# Amorphous before crystalline silicide in a model Zr/Si contact

## Problem

A flat contact between zirconium and silicon is held at $T$ = 800 K. Two products of the same composition, one Zr atom to one Si atom, can nucleate on the contact plane: an amorphous silicide, labelled $m$ (metastable), and a crystalline silicide, labelled $s$ (stable). The contact is a model system. All energies and volumes below are assumed parameters, and the results are those of the model.

| Assumed parameter | Amorphous, $m$ | Crystalline, $s$ |
|---|---|---|
| Gibbs energy released per mole of atoms, $\Delta\mu$ | 18 kJ/mol | 22 kJ/mol |
| Volume per mole of atoms, $v$ | 12 cm³/mol | 11 cm³/mol |
| Interface energy against either parent, $\gamma$ | 0.5 J/m² | 0.7 J/m² |

The unreacted Zr/Si contact has an assumed interface energy $\gamma_0$ = 0.4 J/m². These data are case A. Cases B and C differ from it in the assumed value of $\gamma_m$, which is 0.59 J/m² in B and 0.61 J/m² in C.

The premises are these:

1. Temperature and pressure are constant. The two parents are reservoirs that supply atoms at fixed chemical potentials $\mu_{\mathrm{Zr}}$ and $\mu_{\mathrm{Si}}$.
2. The Gibbs energy of a nucleus is a volume term plus area terms, with coefficients independent of size. Interfaces are sharp and isotropic, and size is a continuous variable.
3. A nucleus stores no elastic energy, and the contact around it stays flat.
4. Nuclei of the two phases appear independently and at random, at constant rates per unit area $J=K\exp(-\Delta G^*/k_BT)$, where $\Delta G^*$ is the nucleation barrier. The assumed ratio of the prefactors is $K_m/K_s$ = 0.01.

**(a)** Derive the condition under which $m$ has the lower barrier when the nuclei of both phases have the same shape.

**(b)** Apply it to spheres centred on the contact plane. Find the critical radii and the barriers in case A, and decide cases B and C.

**(c)** For the spheres of case A, find how far the driving force may fall before the order of the barriers reverses, and the cluster size above which the crystal has the lower Gibbs energy.

**(d)** Let each nucleus take its own best lens shape, and decide the three cases again.

**(e)** For the spheres of case A, find the probability that the first nucleus is crystalline.

## Solution

### On the driving force: per volume of product

Let $G_m$ and $G_s$ be the Gibbs energies of the bulk products per mole of atoms. One mole of product atoms takes half a mole from each reservoir, so the energy released in forming phase $i$ is

$$\Delta\mu_i=\tfrac12\left(\mu_{\mathrm{Zr}}+\mu_{\mathrm{Si}}\right)-G_i,\qquad i=m,s.$$

With this sign convention a phase can grow when $\Delta\mu_i>0$. That $m$ is metastable means $0<\Delta\mu_m<\Delta\mu_s$: it lies below the parents and above the crystal. The difference

$$D=\Delta\mu_s-\Delta\mu_m=G_m-G_s$$

is the Gibbs energy released on crystallisation, here 4 kJ/mol. The reservoir potentials cancel in $D$ because the two products have the same composition.

A nucleus of volume $V$ holds $V/v_i$ moles of atoms and releases $\Delta\mu_iV/v_i$. The driving force per volume of product is therefore

$$g_i=\frac{\Delta\mu_i}{v_i}. \tag{1}$$

Counting moles of ZrSi formula units would double both $\Delta\mu_i$ and $v_i$ and leave $g_i$ unchanged. The data give

- $g_m$ = (18 kJ/mol)/(12 cm³/mol) = 1.50 × 10⁹ J/m³,
- $g_s$ = (22 kJ/mol)/(11 cm³/mol) = 2.00 × 10⁹ J/m³.

### On the interface energy: the old contact is subtracted

A nucleus on the contact plane creates an area $A$ of new interface against the parents. It also removes an area $A_0$ of Zr/Si contact, whose energy is recovered. Relative to the unreacted contact its Gibbs energy is

$$\Delta G=-gV+\gamma A-\gamma_0A_0 .$$

The two area terms combine into $\sigma A$ if the net interface energy is defined as

$$\sigma=\gamma-\gamma_0\frac{A_0}{A}. \tag{2}$$

This $\sigma$ is the quantity that enters the criterion. It equals $\gamma$ for a nucleus that removes no old interface.

### On "equal shape": two numbers that do not change with size

Two nuclei have equal shape when one is an enlarged copy of the other, including its position relative to the contact plane. Their sizes may differ. An enlargement by a linear factor $L$ multiplies areas by $L^2$ and the volume by $L^3$. It therefore leaves unchanged both $A_0/A$ and the shape factor

$$\eta=\frac{A}{V^{2/3}} .$$

A nucleus that grows at fixed shape thus has constant $\sigma$ and constant $\eta$, and its Gibbs energy depends on the single variable $V$:

$$\Delta G(V)=-gV+\eta\sigma V^{2/3}. \tag{3}$$

### On the barrier: where the exponent 2/3 comes from (part a)

Take $g>0$ and $\sigma>0$. The area term dominates (3) at small $V$ and the volume term at large $V$, so $\Delta G$ first rises and then falls. Its derivatives are

$$\frac{d\Delta G}{dV}=-g+\frac23\eta\sigma V^{-1/3},\qquad \frac{d^2\Delta G}{dV^2}=-\frac29\eta\sigma V^{-4/3}.$$

The second derivative is negative for all $V>0$. The one zero of the first derivative is therefore the maximum, at the critical volume

$$V^*=\left(\frac{2\eta\sigma}{3g}\right)^3. \tag{4}$$

At this volume $\eta\sigma V^{*2/3}=\tfrac32gV^*$. The area term is three halves of the volume gain, and the remainder is the barrier:

$$\Delta G^*=\frac12gV^*=\frac{4\eta^3}{27}\,\frac{\sigma^3}{g^2}. \tag{5}$$

The factor $\eta$ is a pure number, and $\sigma^3/g^2$ has the unit (J/m²)³/(J/m³)² = J.

Write $\rho=\sigma_m/\sigma_s$ and $\lambda=g_m/g_s$. For equal shapes $\eta$ cancels between the phases, and (4) and (5) give

$$\frac{V_m^*}{V_s^*}=\left(\frac{\rho}{\lambda}\right)^3,\qquad \frac{\Delta G_m^*}{\Delta G_s^*}=\frac{\rho^3}{\lambda^2}. \tag{6}$$

The barrier of $m$ is the lower one when $\rho^3<\lambda^2$. The cube root is a strictly increasing function, so taking it preserves the inequality in both directions. Under premises 1 to 3, for equal shapes and positive $g$ and $\sigma$ of both phases,

$$\boxed{\;\Delta G_m^*<\Delta G_s^*\quad\Longleftrightarrow\quad\frac{\sigma_m}{\sigma_s}<\left(\frac{g_m}{g_s}\right)^{2/3}\;} \tag{7}$$

When $g_m<g_s$ the right side is below 1. A net interface energy that is merely lower than the crystal's is then insufficient: it has to be lower by the factor $\lambda^{2/3}$. Although $\eta$ has dropped out, the common shape still enters (7) through the ratio $A_0/A$ in (2).

### On the numbers: spheres on the contact plane (part b)

A sphere of radius $r$ centred on the plane has $A=4\pi r^2$, $A_0=\pi r^2$ and $V=4\pi r^3/3$. Hence $A_0/A=1/4$ and $\eta^3=36\pi$, and (2), (4) and (5) become

$$\sigma=\gamma-\frac{\gamma_0}{4},\qquad r^*=\frac{2\sigma}{g},\qquad \Delta G^*=\frac{16\pi\sigma^3}{3g^2}. \tag{8}$$

In case A the net interface energies are $\sigma_m$ = 0.400 J/m² and $\sigma_s$ = 0.600 J/m². Their ratio is $\rho$ = 0.667. The ratio of the driving forces is $\lambda$ = 0.750, which sets the threshold $\lambda^{2/3}$ = 0.825. The ratio $\rho$ is below the threshold, so **the amorphous silicide has the lower barrier**.

The critical radii are

- $r_m^*$ = 2 (0.400 J/m²)/(1.50 × 10⁹ J/m³) = 0.533 nm,
- $r_s^*$ = 2 (0.600 J/m²)/(2.00 × 10⁹ J/m³) = 0.600 nm.

The barriers are

- $\Delta G_m^*$ = (16π/3)(0.400 J/m²)³/(1.50 × 10⁹ J/m³)² = 4.77 × 10⁻¹⁹ J = 2.97 eV,
- $\Delta G_s^*$ = (16π/3)(0.600 J/m²)³/(2.00 × 10⁹ J/m³)² = 9.05 × 10⁻¹⁹ J = 5.65 eV.

With the Avogadro constant $N_A$, the critical nuclei contain $n^*=N_AV^*/v$ atoms, which gives $n_m^*$ = 32 and $n_s^*$ = 50.

Solving (7) for $\gamma_m$ gives the interface energy at which the amorphous phase loses its advantage:

$$\gamma_m^{\max}=\frac{\gamma_0}{4}+\sigma_s\lambda^{2/3}.$$

Its value is 0.595 J/m². Case B lies below this limit and case C above it, as the ratios (6) confirm:

| Case | $\gamma_m$ in J/m² | $\rho$ | $V_m^*/V_s^*$ | $\Delta G_m^*/\Delta G_s^*$ | Lower barrier |
|---|---|---|---|---|---|
| A | 0.5 | 0.667 | 0.702 | 0.527 | amorphous |
| B | 0.59 | 0.817 | 1.29 | 0.968 | amorphous |
| C | 0.61 | 0.850 | 1.46 | 1.09 | crystalline |

### On three comparisons that differ from the criterion

*Critical sizes.* By (6) the amorphous critical nucleus is the smaller one when $\rho<\lambda$. For $\lambda<1$ we have $\lambda<\lambda^{2/3}$, so this condition is stricter than (7). In the window $\lambda<\rho<\lambda^{2/3}$ the amorphous nucleus is larger and still has the lower barrier, because $\Delta G^*=gV^*/2$ weights its volume with a smaller $g$. Case B lies in this window.

*Bare interface energies.* Subtracting the same $\gamma_0/4$ from the numerator and the denominator of $\gamma_m/\gamma_s<1$ lowers the ratio, as long as both stay positive. For $\gamma_m<\gamma_s$ the recovered contact energy thus makes (7) easier to satisfy. In case B the bare ratio is $\gamma_m/\gamma_s$ = 0.843, above the threshold 0.825. Using it in place of $\rho$ would wrongly give the crystal the lower barrier.

*Molar driving forces.* The ratio $\Delta\mu_m/\Delta\mu_s$ equals $\lambda$ when the two molar volumes are equal, and here they differ. Putting it into (7) would raise the threshold to 0.875. Case C, with $\rho$ = 0.850, would then wrongly be assigned to the amorphous phase.

### On the size of the driving force: a lower limit (part c)

A correct molar form of (7) keeps the volumes on the side of the interface energies. Define

$$p=\frac{\Delta\mu_m}{\Delta\mu_s},\qquad q=\rho\left(\frac{v_m}{v_s}\right)^{2/3}.$$

By (1), $\lambda=p\,v_s/v_m$, and (7) becomes

$$q<p^{2/3}. \tag{9}$$

Case A has $p$ = 0.818 and $q$ = 0.706. Since $p<1$ for a metastable phase, (9) requires $q<1$.

Now lower the reservoir potentials while keeping the interface energies and volumes fixed. Both $\Delta\mu_m$ and $\Delta\mu_s$ fall by the same amount, $D$ stays constant, and $p=\Delta\mu_m/(\Delta\mu_m+D)$ decreases. Condition (9) reads $\Delta\mu_m>q^{3/2}(\Delta\mu_m+D)$. For $q<1$ it is equivalent to

$$\Delta\mu_m>D\,\frac{q^{3/2}}{1-q^{3/2}}. \tag{10}$$

With $q^{3/2}$ = 0.594 the limit is (4 kJ/mol) × 1.46 = 5.85 kJ/mol. For any larger $\Delta\mu_m$ the amorphous phase of the model has the lower barrier. Between zero and this limit it can still form from the parents, but the crystal has the lower barrier. The order of the barriers therefore depends on the state of the parents as well as on the two products.

### On "stable": the crystal wins above a crossover size (part c)

A cluster that crystallises keeps its number of atoms $n$ and changes its volume, so the two phases are compared here at equal $n$. Substituting $V=nv/N_A$ in (3) gives

$$\Delta G_i(n)=-\frac{\Delta\mu_i}{N_A}\,n+a_in^{2/3},\qquad a_i=\eta\sigma_i\left(\frac{v_i}{N_A}\right)^{2/3}.$$

The coefficients $a_i$ are energies, and their ratio is $a_m/a_s=q$. The difference between the phases is

$$\Delta G_m(n)-\Delta G_s(n)=\frac{D}{N_A}\,n-a_s(1-q)\,n^{2/3}.$$

For $q<1$ it is negative at small $n$ and changes sign once, at $n_\times^{1/3}=N_Aa_s(1-q)/D$. The maximum of $\Delta G_s(n)$ lies at $n_s^{*1/3}=2N_Aa_s/(3\Delta\mu_s)$. Dividing the two and using $D=\Delta\mu_s(1-p)$ gives

$$\frac{n_\times}{n_s^*}=\left[\frac{3(1-q)}{2(1-p)}\right]^3. \tag{11}$$

In case A this ratio is 14.2, so $n_\times$ = 703 atoms. Below this size the amorphous cluster has the lower Gibbs energy, and above it the crystalline one has. The labels "metastable" and "stable" thus describe clusters larger than $n_\times$.

The crossover lies beyond the crystal's critical size whenever (9) holds. The concave function $p^{2/3}$ lies below its tangent at $p=1$, so that $p^{2/3}<1-\tfrac23(1-p)$ for $0<p<1$. With (9) this gives $1-q>\tfrac23(1-p)$, and the bracket in (11) exceeds 1. A critical crystalline nucleus then has a higher Gibbs energy than an amorphous cluster with the same number of atoms.

### On unequal shapes: each nucleus chooses its own lens (part d)

Let the nucleus be a symmetric lens of two spherical caps, one in each parent. The caps have radius of curvature $R$ and meet the contact plane at the angle $\theta$. With $c=\cos\theta$ and $0\le c<1$, each cap has height $R(1-c)$ and base radius $R\sin\theta$. The lens has

$$A=4\pi R^2(1-c),\qquad A_0=\pi R^2(1-c^2),\qquad V=\frac{2\pi}{3}R^3(1-c)^2(2+c).$$

The sphere of part (b) is the member $c=0$. From the definitions of $\sigma$ and $\eta$,

$$\sigma=\gamma-\frac{\gamma_0}{4}(1+c),\qquad \eta^3=\frac{144\pi}{(1-c)(2+c)^2}.$$

Take $0<\gamma_0<2\gamma$, which holds for both phases in all three cases and makes $\sigma$ positive for every lens. By (3), the best lens at a given volume is the one with the least $\eta\sigma$. This product does not contain $V$, so the same angle is best at every size and (5) applies to it. Differentiation gives

$$\frac{d}{dc}\ln(\eta\sigma)^3=\frac{3c}{(1-c)(2+c)}-\frac{3\gamma_0}{4\sigma}=\frac{3\,(2\gamma c-\gamma_0)}{2\sigma(1-c)(2+c)} .$$

The derivative changes from negative to positive at

$$c=\frac{\gamma_0}{2\gamma},$$

which is therefore the minimum. Two phases with different $\gamma$ take different angles: in case A, $c_m$ = 0.400 and $c_s$ = 0.286. The shape factor no longer cancels, and (5) replaces (7) by

$$\frac{\eta_m\sigma_m}{\eta_s\sigma_s}<\left(\frac{g_m}{g_s}\right)^{2/3}. \tag{12}$$

At the minimum $\gamma_0=2\gamma c$, so $\sigma=\gamma(1-c)(2+c)/2$. Inserting this and $\eta^3$ in (5) gives

$$\Delta G^*=\frac{8\pi\gamma^3}{3g^2}(1-c)^2(2+c)=\frac{\pi\,(2\gamma-\gamma_0)^2(4\gamma+\gamma_0)}{3g^2}. \tag{13}$$

For $\gamma_0\to0$ this returns the barrier $16\pi\gamma^3/(3g^2)$ of a sphere that removes no old interface. For $\gamma_0\to2\gamma$ it tends to zero.

In case A, (13) gives $\Delta G_m^*$ = 2.51 eV and $\Delta G_s^*$ = 5.23 eV. Both are lower than the barriers of the spheres, and their ratio is 0.480. The barriers become equal when

$$(2\gamma_m-\gamma_0)^2(4\gamma_m+\gamma_0)=\lambda^2\,(2\gamma_s-\gamma_0)^2(4\gamma_s+\gamma_0).$$

The left side vanishes at $\gamma_m=\gamma_0/2$. Its derivative $24\gamma_m(2\gamma_m-\gamma_0)$ is positive beyond that point, so there is one root in the allowed range. It is $\gamma_m^{\max}$ = 0.601 J/m², against 0.595 J/m² for spheres. Cases A and B lie below it and case C above it, so **all three decisions of part (b) stand**.

The comparison of the barriers, from (8) for spheres and from (13) for the best lenses, is plotted as the ratio $\Delta G_m^*/\Delta G_s^*$ against $\gamma_m$, with $\gamma_s$ = 0.7 J/m², $\gamma_0$ = 0.4 J/m² and the driving forces held fixed. Both curves rise from case A at the left edge, and the amorphous phase has the lower barrier as long as the ratio is below 1. The spheres reach 1 at 0.595 J/m² and the lenses at 0.601 J/m², both between cases B and C.

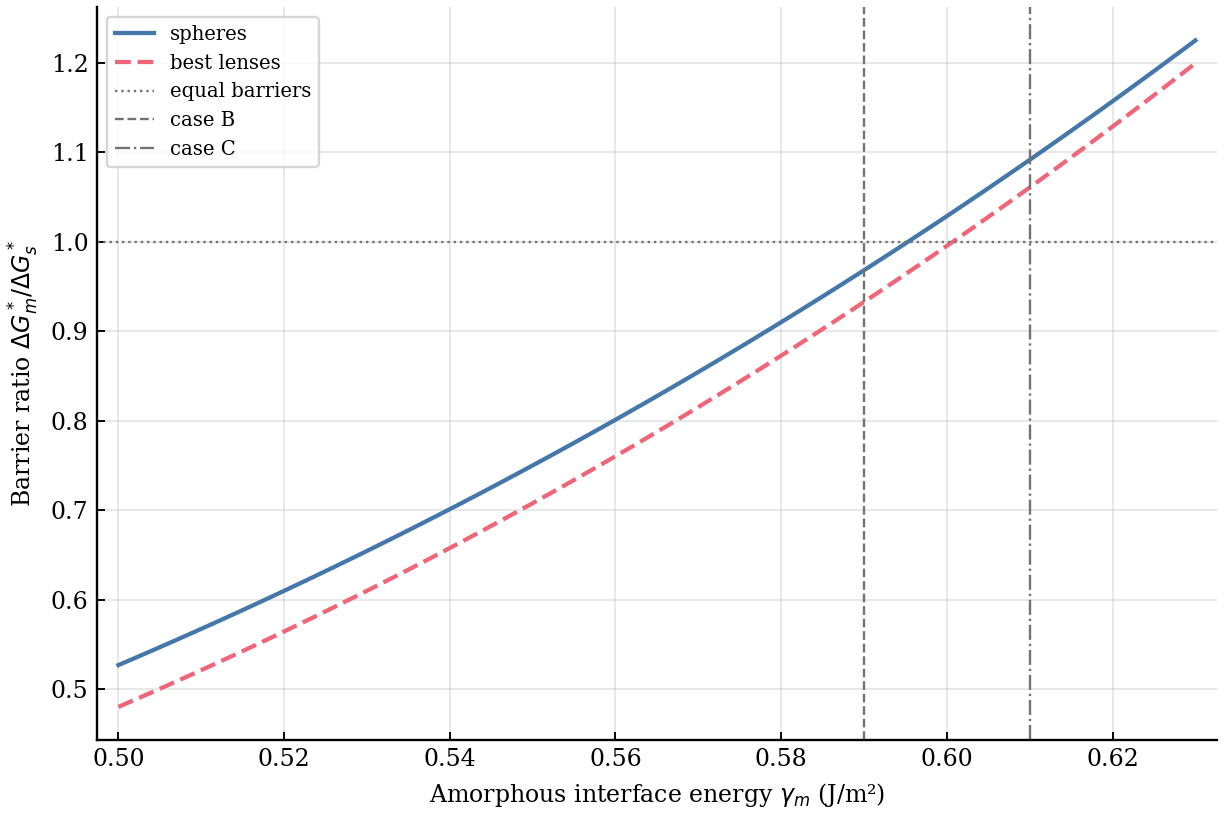

### On "first": from barriers to rates (part e)

Condition (7) orders the barriers, whereas the order of appearance is set by the rates. By premise 4,

$$\frac{J_m}{J_s}=\frac{K_m}{K_s}\exp\!\left(\frac{\Delta G_s^*-\Delta G_m^*}{k_BT}\right). \tag{14}$$

The amorphous phase has the higher rate when $\Delta G_m^*<\Delta G_s^*+k_BT\ln(K_m/K_s)$. Dividing by $\Delta G_s^*$ and using (6) gives, for equal shapes,

$$\frac{\sigma_m}{\sigma_s}<\left(\frac{g_m}{g_s}\right)^{2/3}\left[1+\frac{k_BT}{\Delta G_s^*}\ln\frac{K_m}{K_s}\right]^{1/3}, \tag{15}$$

provided the bracket is positive. For equal prefactors (15) is the same as (7).

Here $k_BT$ = 0.0689 eV, and the bracket is 0.944 for the spheres. The assumed prefactor ratio lowers the threshold from 0.825 to 0.810. Case A, with $\rho$ = 0.667, still satisfies it. Case B, with $\rho$ = 0.817, does not: its amorphous phase has the lower barrier but the lower rate.

On a contact of area $S$, the probability that no nucleus of either kind has appeared by the time $t$ is $\exp[-(J_m+J_s)St]$. A crystalline nucleus appears in the following interval $dt$ with probability $J_sS\,dt$. The probability that the first nucleus is crystalline is therefore

$$P_s=\int_0^\infty J_sS\,e^{-(J_m+J_s)St}\,dt=\frac{1}{1+J_m/J_s},$$

independent of the area.

In case A the barriers of the spheres differ by 2.67 eV, or 38.8 $k_BT$. Equation (14) gives $J_m/J_s$ = 6.9 × 10¹⁴, and hence $P_s$ = 1.5 × 10⁻¹⁵. In the model contact **the first nucleus is amorphous**, except with this probability.